How deep is the AlGaN/GaN interface in my SIMS profile, and how sure can I be?

Question

I sputtered through an AlGaN barrier on GaN with O₂⁺ and measured the finished crater with a stylus. I also have craters in two reference samples: a thick AlGaN film of the same Al fraction, where the crater stayed inside the film, and bulk GaN. The numbers are made for the exercise and rounded as data are:

• AlGaN reference: depth A = 312 nm after T₀ = 2400 s
• GaN reference: depth G = 385 nm after the same time T₀
• Barrier on GaN: depth D = 219 nm after T = 1500 s; the Al signal fell to half its plateau at t₁ = 212 s

The standard uncertainties, rounding included, are s = 2 nm for each depth (independent) and τ = 3 s for t₁. The stylus also has a gain uncertainty u = 1 %, the same gain applying to all three craters. T and T₀ can be taken as exact.

Both references were run at one beam current. The barrier sample was run on another day, and I didn't log the current. Ion energy, angle and raster were the same throughout.

Dividing the crater depth in proportion to time puts the interface at D t₁/T = 31.0 nm. Is that right? If not, what are the barrier thickness and the two sputter rates, and what are their uncertainties?

Answer

No. Proportional division assumes that both layers erode at the same rate, and your references say they don't. Your data put the interface at 25.8 ± 0.5 nm.

The model

I assume an abrupt interface, a constant erosion rate in each layer during a run, and rates proportional to beam current. I also take the half-height of the Al signal as the moment the crater floor reaches the interface. Depths are measured from the original surface.

Let v₁ and v₂ be the AlGaN and GaN rates in the barrier run, r = v₁/v₂, and t₂ = T − t₁ = 1288 s the time spent in GaN. The crater depth is the sum of what was removed from each layer:

D = v₁t₁ + v₂t₂ = v₂(r t₁ + t₂).

Hence v₂ = D/(r t₁ + t₂), and the barrier thickness d₁ = v₁t₁ is

d₁ = D r t₁/(r t₁ + t₂).

This crater by itself can't supply r. Every positive r gives a v₂ that reproduces D, while d₁ runs from 0 towards D as r goes from 0 to infinity. That is why you need the references.

Getting the parameters

The references had equal currents and equal durations, so r = A/G = 0.810. A different current on the second day multiplies v₁ and v₂ by the same factor and leaves r unchanged. The barrier crater then sets the absolute scale:

• v₂ = 0.1500 nm/s in GaN
• v₁ = r v₂ = 0.1216 nm/s in AlGaN
• d₁ = v₁t₁ = 25.8 nm

You can also recover the current you didn't log. Relative to the reference day it was

q = v₂T₀/G = 0.935.

Had you used the AlGaN reference rate directly, you would have found (A/T₀)t₁ = 27.6 nm, which is d₁/q. So take the ratio of rates from the references and the absolute scale from the barrier crater.

What went wrong with proportional division

Subtracting the two expressions for the interface depth gives

D t₁/T − d₁ = D t₁t₂(1 − r)/[T(r t₁ + t₂)].

This is positive for r < 1. Here it is 5.2 nm, more than five times the standard uncertainty of d₁ derived below.

The depth scale for your whole profile is

z(t) = v₁t for t ≤ t₁,
z(t) = d₁ + v₂(t − t₁) for t₁ ≤ t ≤ T.

The linear scale D t/T agrees with it at t = 0 and t = T. Between those times the difference is a straight line on each side of t₁, so it is largest at the interface.

The plot below shows both depth scales for the early part of the barrier run, with D = 219 nm, T = 1500 s and r = 0.810 held fixed. At t₁ the proportional line reads 31.0 nm where z(t) reads 25.8 nm. Beyond t₁ z(t) is steeper, and the gap slowly narrows.

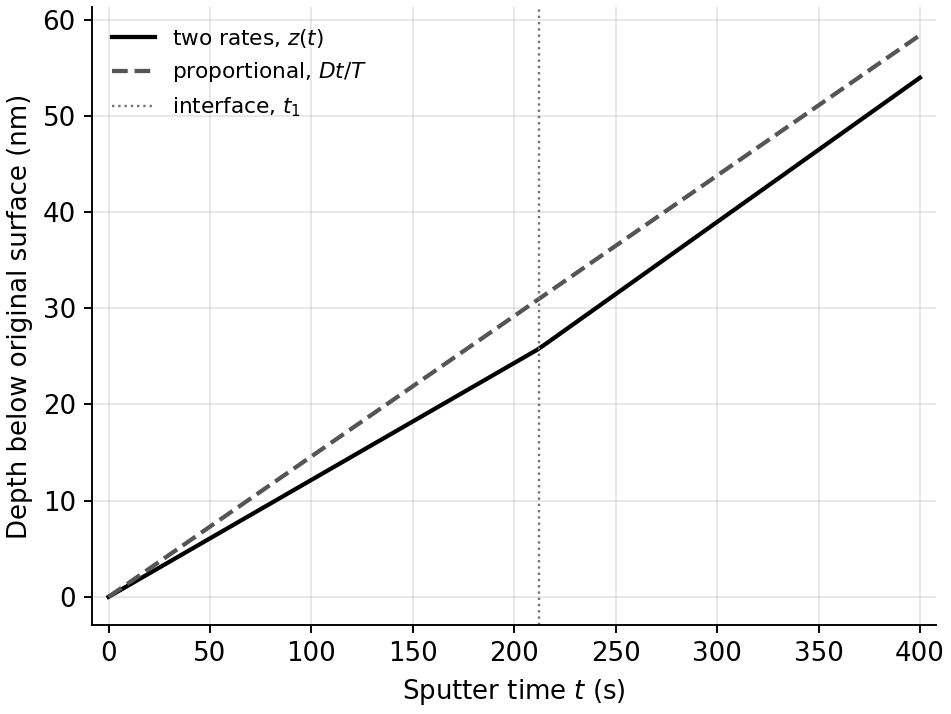

How the errors carry through

Write f = d₁/D = r t₁/(r t₁ + t₂), here 0.118. Then f/(1 − f) = r t₁/t₂. Taking logarithms and differentiating gives

δf/[f(1 − f)] = δr/r + δt₁/t₁ − δt₂/t₂.

Since T is exact, reading t₁ too late makes t₂ too short by the same amount: δt₂ = −δt₁. The two time terms therefore add up to T δt₁/(t₁t₂). With d₁ = D f and r = A/G, to first order,

δd₁/d₁ = δD/D + (1 − f)[δA/A − δG/G + T δt₁/(t₁t₂)].

The gain needs separate treatment. If all three depths are multiplied by a common factor, r doesn't change, and d₁ is multiplied by that factor once. Adding the independent contributions in quadrature:

(σ_d/d₁)² = (s/D)² + (1 − f)²[(s/A)² + (s/G)² + (Tτ/(t₁t₂))²] + u².

In nanometres of barrier thickness, the contributions are:

• interface time: 0.37
• stylus gain: 0.26
• random error of D: 0.24
• random errors of A and G, through r: 0.19

Together they give σ_d = 0.55 nm. The interface time is the largest item. Even with s = 0, the time and gain terms would leave 0.45 nm.

The rates follow the same way. From v₂ = D/(r t₁ + t₂),

δv₂/v₂ = δD/D − f δr/r + (1 − r)δt₁/(r t₁ + t₂).

For v₁ = r v₂, the coefficient of δr/r becomes 1 − f instead of −f. Both rates carry the gain error once. For q the gain cancels, but G enters twice, through r and through the reference rate, so the terms must be collected before squaring:

δq/q = δD/D − f δA/A − (1 − f)δG/G + (1 − r)δt₁/(r t₁ + t₂).

Results, with standard uncertainties

• r = 0.810 ± 0.007
• v₁ = 0.1216 ± 0.0019 nm/s
• v₂ = 0.1500 ± 0.0020 nm/s
• d₁ = 25.8 ± 0.5 nm
• q = 0.935 ± 0.010

The value of q lies more than five standard uncertainties below 1, so within this model the beam was weaker on the second day.

Can these data test the model?

They can't. Three measured depths fix three unknowns: the two reference rates and q. Any positive depths would be fitted perfectly. For a test, sputter a second crater in the barrier sample with the same beam as the first and stop it at a time T′ between t₁ and T. Its depth should equal z(T′) within the combined uncertainty of prediction and measurement. A larger discrepancy would count against at least one of the assumptions or the stated uncertainties.